\section*{Problem: scattering by an inverse-square potential}

A particle of mass $m$ and energy $E=\hbar^2k^2/2m$ moves in a potential $V(r)$ with
\begin{equation}
U(r)\equiv\frac{2mV(r)}{\hbar^2}=\frac{\beta}{r^2},
\end{equation}
where $\beta$ is real and dimensionless. Find by two independent methods (a) the phase shifts, (b) the $k$ dependence of the differential cross section and the amplitude at weak coupling, (c) the behaviour of the total cross section, and (d) the spectrum for $\beta<-1/4$. Apply the results to an electron incident on hydrogen in the $n=2$ level, and state what each method assumes.

\section*{Conventions}

With $\psi=u(r)Y_{l\mu}(\theta,\varphi)/r$ the radial Schr\"odinger equation is
\begin{equation}\label{eq:radial}
u''+\left[k^2-\frac{\nu^2-1/4}{r^2}\right]u=0,\qquad \nu^2=\lambda^2+\beta,\qquad \lambda=l+\tfrac12 .
\end{equation}
Parts (a) to (c) take $\beta\ge-1/4$, so that $\nu$ is real for every $l$, and the root $\nu\ge0$ is chosen. Near the origin the solutions behave as $r^{1/2+\nu}$ and $r^{1/2-\nu}$, the second being replaced by $r^{1/2}\ln r$ at $\nu=0$. We keep the first and call it the regular solution. The phase shift is defined by
\begin{equation}\label{eq:def}
u\to C\sin\left(kr-\tfrac12 l\pi+\delta_l\right)\qquad(r\to\infty),
\end{equation}
and the free multiple of $\pi$ is fixed by requiring that $\delta_l$ be continuous in $\beta$ and vanish at $\beta=0$. The amplitude is defined by $\psi\to e^{ikz}+f(k,\theta)\,e^{ikr}/r$ for $\theta>0$, and $d\sigma/d\Omega=|f|^2$.

\section*{Route 1: Bessel functions and the partial-wave sum}

\subsection*{(a) Phase shifts}

Put $x=kr$ and $u=\sqrt{x}\,Z(x)$. Equation \eqref{eq:radial} becomes Bessel's equation,
\begin{equation}
x^2Z''+xZ'+(x^2-\nu^2)Z=0,
\end{equation}
and the regular solution is $Z=J_\nu(x)$, which starts as $x^\nu$. Its form at large $x$ follows from Poisson's integral, valid for $\nu>-1/2$:
\begin{equation}
J_\nu(x)=\frac{(x/2)^\nu}{\sqrt\pi\,\Gamma(\nu+\frac12)}\int_{-1}^{1}(1-t^2)^{\nu-1/2}e^{ixt}\,dt .
\end{equation}
The phase $xt$ has no stationary point, so the leading terms come from the end points. Near $t=1$ put $t=1-\tau$ and replace $1-t^2$ by $2\tau$. With a convergence factor understood, this end contributes
\begin{equation}
e^{ix}\int_0^\infty(2\tau)^{\nu-1/2}e^{-ix\tau}\,d\tau=\frac{2^{\nu-1/2}\,\Gamma(\nu+\frac12)}{x^{\nu+1/2}}\,e^{i[x-\pi(\nu+1/2)/2]} .
\end{equation}
The end $t=-1$ contributes the complex conjugate. Adding the two gives
\begin{equation}
\sqrt{x}\,J_\nu(x)\to\sqrt{\frac2\pi}\,\sin\left(x-\frac{\pi\nu}{2}+\frac\pi4\right).
\end{equation}
Comparison with \eqref{eq:def} gives $\delta_l-l\pi/2=\pi/4-\pi\nu/2$, that is,
\begin{equation}\label{eq:delta}
\boxed{\delta_l=\frac\pi2\left[l+\frac12-\sqrt{\left(l+\frac12\right)^2+\beta}\,\right]}
\end{equation}
This expression is continuous in $\beta$, vanishes at $\beta=0$ and does not contain $k$. Written as $\delta_l=-\pi\beta/[2(\lambda+\nu)]$, it shows that repulsion gives a negative phase shift and attraction a positive one.

The $l=0$ phase shift bends sharply upward under attraction and reaches $\pi/4$ with a vertical tangent at $\beta=-1/4$, where $\nu=0$, while those of $l=1$ and $l=2$ stay smaller and nearly linear in $\beta$. The curves show \eqref{eq:delta} for $-1/4\le\beta\le1$ and are the same at every $k$. The straight line $-\pi\beta/2$ is the first-order term for $l=0$, which follows the exact curve only near $\beta=0$.

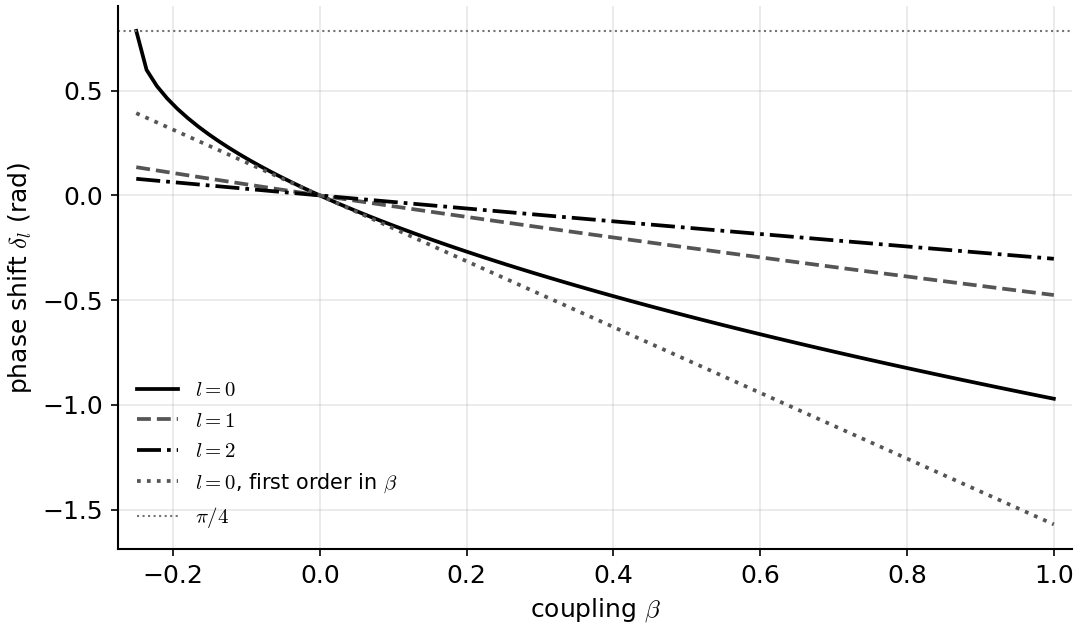

\subsection*{(b) Amplitude}

The partial-wave expansion is
\begin{equation}\label{eq:pw}
f(k,\theta)=\frac1k\sum_{l=0}^\infty(2l+1)\,e^{i\delta_l}\sin\delta_l\;P_l(\cos\theta),
\end{equation}
understood as an Abel sum: each term is multiplied by $t^l$, and $t\to1$ from below. The sum does not contain $k$, so $d\sigma/d\Omega\propto1/k^2$, with the same angular shape at all energies.

For $|\beta|<1/4$ the binomial series of the square root in \eqref{eq:delta} converges for every $l$. Weak coupling means $|\beta|\ll1/4$, and the first term is
\begin{equation}\label{eq:weak}
\delta_l=-\frac{\pi\beta}{2(2l+1)}+O(\beta^2).
\end{equation}
To this order $e^{i\delta_l}\sin\delta_l=\delta_l$, and the factor $2l+1$ in \eqref{eq:pw} cancels. The generating function of the Legendre polynomials supplies the remaining sum:
\begin{equation}
\sum_{l=0}^\infty t^lP_l(\cos\theta)=\frac{1}{\sqrt{1-2t\cos\theta+t^2}}\to\frac{1}{2\sin(\theta/2)} .
\end{equation}
Hence, to first order in $\beta$,
\begin{equation}\label{eq:f}
\boxed{f=-\frac{\pi\beta}{4k\sin(\theta/2)}}\qquad \frac{d\sigma}{d\Omega}=\frac{\pi^2\beta^2}{16k^2\sin^2(\theta/2)} .
\end{equation}

\subsection*{(c) Total cross section}

Orthogonality of the $P_l$ gives $\sigma=\sum_l\sigma_l$ with $\sigma_l=(4\pi/k^2)(2l+1)\sin^2\delta_l$. At fixed $\beta$ and large $l$, equation \eqref{eq:delta} gives $\delta_l=-\pi\beta/(4\lambda)+O(\lambda^{-3})$, so $\sigma_l=\pi^3\beta^2/(2k^2\lambda)+O(\lambda^{-3})$. The leading terms form a harmonic series, and the remainders have a finite sum:
\begin{equation}\label{eq:sigl}
\sum_{l=0}^{l_{\max}}\sigma_l=\frac{\pi^3\beta^2}{2k^2}\ln l_{\max}+O(1)\qquad(l_{\max}\to\infty).
\end{equation}
The total cross section therefore diverges logarithmically for every nonzero $\beta\ge-1/4$.

\subsection*{(d) Fall to the centre}

At a negative energy $E=-\hbar^2\kappa^2/2m$ the solutions of \eqref{eq:radial} are $\sqrt r\,I_\nu(\kappa r)$ and $\sqrt r\,K_\nu(\kappa r)$. For real $\nu$ the regular one is the first, which grows exponentially, so there is no bound state.

For $\beta<-1/4$ the $l=0$ wave, and any other wave with $\lambda^2<-\beta$, has $\nu=is$ with $s=\sqrt{-\beta-\lambda^2}>0$. The two behaviours $r^{1/2\pm is}$ have the same modulus, so neither is singled out at the origin. The solution that decays at infinity is $\sqrt r\,K_{is}(\kappa r)$. Use $K_\nu=\pi(I_{-\nu}-I_\nu)/(2\sin\pi\nu)$, the leading term $(z/2)^\nu/\Gamma(1+\nu)$ of $I_\nu(z)$, and $|\Gamma(1+is)|^2=\pi s/\sinh\pi s$. For small $z$ these give
\begin{equation}\label{eq:K}
K_{is}(z)=-\sqrt{\frac{\pi}{s\sinh\pi s}}\,\sin\left[s\ln\frac z2-\arg\Gamma(1+is)\right]+O(z^2).
\end{equation}
The decaying solution is thus square integrable for every $\kappa>0$, and it has infinitely many nodes near $r=0$.

To define a spectrum, place a hard wall at a radius $r_c$. The condition $u(r_c)=0$ requires $\kappa r_c=z_j$, where $z_1>z_2>\dots$ are the positive zeros of $K_{is}$. By \eqref{eq:K} the spacing of successive values of $\ln z_j$ tends to $\pi/s$. Therefore
\begin{equation}\label{eq:levels}
E_j=-\frac{\hbar^2z_j^2}{2mr_c^2},\qquad \frac{E_j}{E_{j+1}}\to e^{2\pi/s}\quad(j\to\infty).
\end{equation}
Infinitely many levels accumulate at $E=0$. As $r_c\to0$, each level goes to $-\infty$, and its wave function, whose shape depends on $r/r_c$, contracts onto the origin. This is the fall to the centre.

\section*{Route 2: scale invariance and analytic continuation}

\subsection*{(a) Phase shifts}

Under the dilation $r\to cr$ with $c>0$, the kinetic and potential terms acquire the same factor $c^{-2}$, and the regular behaviour $r^{1/2+\nu}$ keeps its form. In the variable $x=kr$ the problem reads
\begin{equation}\label{eq:scaled}
u''+\left(1-\frac{g}{x^2}\right)u=0,\qquad g=\nu^2-\tfrac14 .
\end{equation}
Neither this equation nor its boundary condition contains $k$, so $\delta_l$ is independent of $k$. To find its value we continue $x$ into the quadrant $0\le\arg x\le\pi/2$ and evaluate one Wronskian on both edges.

\emph{The regular solution.} Substituting a power series in \eqref{eq:scaled} gives
\begin{equation}
\phi(x)=x^{\nu+1/2}\sum_{j=0}^\infty c_jx^{2j},\qquad c_0=1,\qquad c_j=-\frac{c_{j-1}}{4j(j+\nu)} .
\end{equation}
By the ratio test the sum converges for all $x$. It is a function of $x^2$ with real coefficients, so it is real on the imaginary axis. There the phase of $\phi$ comes from the prefactor:
\begin{equation}\label{eq:phi}
\phi(iy)=e^{i\pi(\nu+1/2)/2}\,p(y),\qquad p(y)\ \text{real for } y>0 .
\end{equation}

\emph{The outgoing solution.} Write a second solution as $h=e^{ix}w(x)$, so that $w''+2iw'=gw/x^2$. This equation is satisfied by the solution of the Volterra equation
\begin{equation}\label{eq:volterra}
w(x)=1+\int_0^\infty G(v)\,\frac{g\,w(x+iv)}{(x+iv)^2}\,dv,\qquad G(v)=\frac{e^{-2v}-1}{2}.
\end{equation}
To verify this, replace $d/dx$ by $-i\,d/dv$ under the integral, integrate by parts, and use $G(0)=0$, $G'(0)=-1$ and $G''+2G'=0$.

In the quadrant $|x+iv|^2\ge|x|^2+v^2$, and $|G|\le1/2$. The $j$th term of the iteration of \eqref{eq:volterra} is an ordered $j$-fold integral along one vertical line, so it is bounded by $B^j/j!$, where
\begin{equation}
B=\frac{|g|}{2}\int_0^\infty\frac{dv}{|x|^2+v^2}=\frac{\pi|g|}{4|x|}.
\end{equation}
The iteration converges uniformly away from $x=0$. It defines an analytic function with $w\to1$ and $w'\to0$ as $|x|\to\infty$. For $x=iy$ we have $(x+iv)^2=-(y+v)^2$, so every term of the iteration is real. Hence $H(y)\equiv h(iy)=e^{-y}w(iy)$ is real.

\emph{The Wronskian.} Equation \eqref{eq:scaled} has no first-derivative term, so $W=h\phi'-h'\phi$ is constant throughout the quadrant. On the real axis $\phi$ is a real combination of $h$ and its complex conjugate. Thus $\phi\to C\sin(x+\eta)$ with real $C\ne0$, and $\eta=\delta_l-l\pi/2$ by \eqref{eq:def}. At large real $x$,
\begin{equation}\label{eq:Wreal}
W=Ce^{ix}\left[\cos(x+\eta)-i\sin(x+\eta)\right]=Ce^{-i\eta}.
\end{equation}
On the imaginary axis $d/dx=-i\,d/dy$, and \eqref{eq:phi} gives
\begin{equation}\label{eq:Wimag}
W=e^{i\pi(\nu-1/2)/2}\left(H\frac{dp}{dy}-p\frac{dH}{dy}\right),
\end{equation}
with a real bracket. The phases of \eqref{eq:Wreal} and \eqref{eq:Wimag} must agree modulo $\pi$, so $\eta=-\pi(\nu-\frac12)/2$ modulo $\pi$. Continuity in $\beta$ and $\delta_l=0$ at $\beta=0$ fix the multiple, and
\begin{equation}
\delta_l=\frac{l\pi}{2}-\frac\pi2\left(\nu-\frac12\right)=\frac\pi2(\lambda-\nu),
\end{equation}
which is \eqref{eq:delta}.

\subsection*{(b) Amplitude}

If $\psi(\mathbf r)$ is the scattering solution at wave number $k$, then $\psi(c\mathbf r)$ is the scattering solution at $ck$. Its asymptotic form is $e^{ickz}+f(k,\theta)\,e^{ickr}/(cr)$, so
\begin{equation}
f(ck,\theta)=\frac{f(k,\theta)}{c}.
\end{equation}
Thus $f\propto1/k$ and $d\sigma/d\Omega\propto1/k^2$.

The term of first order in $\beta$ is the Born amplitude. Let $\hbar\mathbf q$ be the momentum transfer, with $q=2k\sin(\theta/2)$. Inserting a factor $e^{-\epsilon r}$ and integrating over directions gives
\begin{equation}
f=-\frac1{4\pi}\int e^{-i\mathbf q\cdot\mathbf r-\epsilon r}\,\frac{\beta}{r^2}\,d^3r=-\frac\beta q\int_0^\infty e^{-\epsilon r}\,\frac{\sin qr}{r}\,dr=-\frac\beta q\arctan\frac q\epsilon .
\end{equation}
As $\epsilon\to0$ this tends to $-\pi\beta/(2q)$, which is \eqref{eq:f}.

\subsection*{(c) Total cross section}

Integrate the square of the Born amplitude over angles larger than $\theta_0$. With $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$,
\begin{equation}
\sigma(\theta>\theta_0)=\frac{\pi^3\beta^2}{4k^2}\int_{\theta_0}^\pi\cot\frac\theta2\,d\theta=\frac{\pi^3\beta^2}{2k^2}\ln\frac{1}{\sin(\theta_0/2)} .
\end{equation}
This diverges logarithmically as $\theta_0\to0$, so the divergence comes from the forward direction. The coefficient of $\ln(1/\theta_0)$ equals that of $\ln l_{\max}$ in \eqref{eq:sigl}.

\subsection*{(d) Fall to the centre}

Take a real trial function $u$ that vanishes outside a finite interval excluding the origin. Write $u=\sqrt r\,\chi(t)$ with $t=\ln(r/r_0)$, so that a dilation is a change of $r_0$. Then $u'^2\,dr=(\dot\chi+\chi/2)^2dt$, where the dot denotes $d/dt$. The cross term $\chi\dot\chi$ integrates to zero, and $\chi^2/4$ cancels the $-1/4$ in $g$. The mean energy is
\begin{equation}\label{eq:energy}
\langle E\rangle=\frac{\hbar^2}{2m}\,\frac{\int(u'^2+gu^2/r^2)\,dr}{\int u^2\,dr}=\frac{\hbar^2}{2mr_0^2}\,\frac{\int(\dot\chi^2+\nu^2\chi^2)\,dt}{\int e^{2t}\chi^2\,dt}.
\end{equation}
For $\beta\ge-1/4$ every partial wave has $\nu^2\ge0$, and the mean energy is positive. For $\nu^2=-s^2<0$ choose $\chi=\sin(\pi t/T)$ on $0<t<T$ and zero elsewhere. Then
\begin{equation}
\int(\dot\chi^2-s^2\chi^2)\,dt=\frac T2\left(\frac{\pi^2}{T^2}-s^2\right),
\end{equation}
which is negative for $T>\pi/s$. Holding such a $T$ fixed and letting $r_0\to0$ in \eqref{eq:energy} contracts the state onto the origin and sends $\langle E\rangle$ to $-\infty$. By the variational principle the spectrum has no lower bound. The $l=0$ wave has $\nu^2=\beta+1/4$, so the fall to the centre occurs for $\beta<-1/4$.

\section*{Application: an electron on H($n=2$)}

The model has a fixed proton and degenerate $2s$ and $2p$ states; other atomic states and exchange are omitted. Let $\mathbf r_1$ locate the atomic electron, and let $\gamma$ be its angle to the projectile's position $\mathbf r$. We keep the leading term of the interaction for $r>r_1$:
\begin{equation}
V=\frac{e^2}{4\pi\varepsilon_0}\left(\frac1{|\mathbf r-\mathbf r_1|}-\frac1r\right)\to\frac{e^2}{4\pi\varepsilon_0}\frac{r_1\cos\gamma}{r^2},\qquad U=\frac{2r_1\cos\gamma}{a_0\,r^2},
\end{equation}
where $a_0$ is the Bohr radius. By parity this term connects $2s$ with $2p$ and has no $2s$--$2s$ or $2p$--$2p$ elements. With lengths in units of $a_0$, the radial functions are $R_{20}=(1-r_1/2)e^{-r_1/2}/\sqrt2$ and $R_{21}=r_1e^{-r_1/2}/(2\sqrt6)$, and $\int_0^\infty R_{20}R_{21}r_1^3\,dr_1=-3\sqrt3$.

For total orbital angular momentum $L$, the coupled channels are $(2s,l=L)$, $(2p,l=L-1)$ and $(2p,l=L+1)$. Acting on the angular part of the first, $\cos\gamma$ produces a state of squared norm $1/3$. This norm divides between the other two channels in the proportions $L/(2L+1)$ and $(L+1)/(2L+1)$, the squares of the Clebsch--Gordan coefficients $\langle L0,10|l0\rangle$. Choose the channel signs to make the couplings positive, and measure the energy from the $n=2$ threshold. The radial functions obey $\mathbf u''+(k^2-A/r^2)\mathbf u=0$, with
\begin{equation}
A=\begin{pmatrix}L(L+1)&b_-&b_+\\ b_-&L(L-1)&0\\ b_+&0&(L+1)(L+2)\end{pmatrix},\qquad b_-=6\sqrt{\frac{L}{2L+1}},\quad b_+=6\sqrt{\frac{L+1}{2L+1}} .
\end{equation}
Degeneracy makes $k^2$ a multiple of the unit matrix, so one constant rotation decouples the equations. For an eigenvalue $L(L+1)+\zeta$ the characteristic equation is $\zeta[\zeta^2-2\zeta-4L(L+1)-36]=0$. The eigenvalues are therefore
\begin{equation}
A_0=L(L+1),\qquad A_\pm=L(L+1)+1\pm\sqrt{(2L+1)^2+36}.
\end{equation}
For $L=0$ the second channel and the eigenvalue $A_0$ are absent. Each eigenchannel obeys \eqref{eq:radial} with $\nu^2-1/4$ equal to its eigenvalue.

The eigenvalues $A_0$ and $A_+$ are non-negative. With $\xi=2L+1$, the lowest has $\nu^2=\xi^2/4+1-\sqrt{\xi^2+36}$, which increases with $\xi$. It is negative for $L=0,1,2$ and equals $4.03$ for $L=3$. With an assumed hard wall at the same $r_c$ in all channels, each of $L=0,1,2$ therefore has an infinite series of levels below threshold. Their limiting ratio \eqref{eq:levels} is independent of $r_c$:
\begin{center}
\begin{tabular}{cccc}
$L$ & $A_-$ & $s=\sqrt{-A_--1/4}$ & $e^{2\pi/s}$\\ \hline
0 & $-5.08$ & $2.20$ & $17.43$\\
1 & $-3.71$ & $1.86$ & $29.33$\\
2 & $-0.810$ & $0.748$ & $4422$
\end{tabular}
\end{center}

For $L\ge3$ every $\nu$ is real, and we continue the dipole form to the origin and take the regular solutions. Refer the phases of the eigenchannels $A_-$, $A_0$, $A_+$ to $l=L-1$, $L$, $L+1$. Equation \eqref{eq:delta} then applies with $\beta=-\beta_L$, $0$, $+\beta_L$, where $\beta_L=\sqrt{\xi^2+36}-\xi$. For $L=3$, $\beta_L=2.22$, and the three phase shifts of the model are $0.773$, $0$ and $-0.377$ rad at every $k$.

\section*{What each route assumes}

\textbf{Both routes} assume nonrelativistic motion, the form $\beta/r^2$ at all radii, and the regular solution at the origin. For $\nu\ge1$ the last condition follows from square integrability. For $0\le\nu<1$ both solutions are square integrable at the origin, and the choice is a separate premise. Both routes obtain \eqref{eq:f} at first order in $\beta$ and for $\theta>0$.

\textbf{Route 1} uses Poisson's integral, the small-argument form of the modified Bessel functions, and Abel summation of the partial-wave series. It establishes the logarithmic divergence for every nonzero $\beta\ge-1/4$. For $\beta<-1/4$ it adds a hard wall, and in return yields the levels and their ratio.

\textbf{Route 2} uses the invariance of the equation and its boundary condition under dilation, the analyticity of $1/x^2$ in the quadrant, and the reality of $\nu$. It needs no Bessel function and no partial-wave sum. Its Born integral is defined with a convergence factor, and its logarithm is established at order $\beta^2$. Its proof of the fall to the centre rests on the variational principle, with trial functions that vanish near the origin, so it needs neither a wall nor a boundary condition there.

\textbf{The hydrogen application} adds, for either route, the restriction to degenerate $n=2$ channels without exchange and the dipole form of the interaction. That form is taken down to the wall for $L\le2$ and down to the origin for $L\ge3$, and the numbers given are those of this model.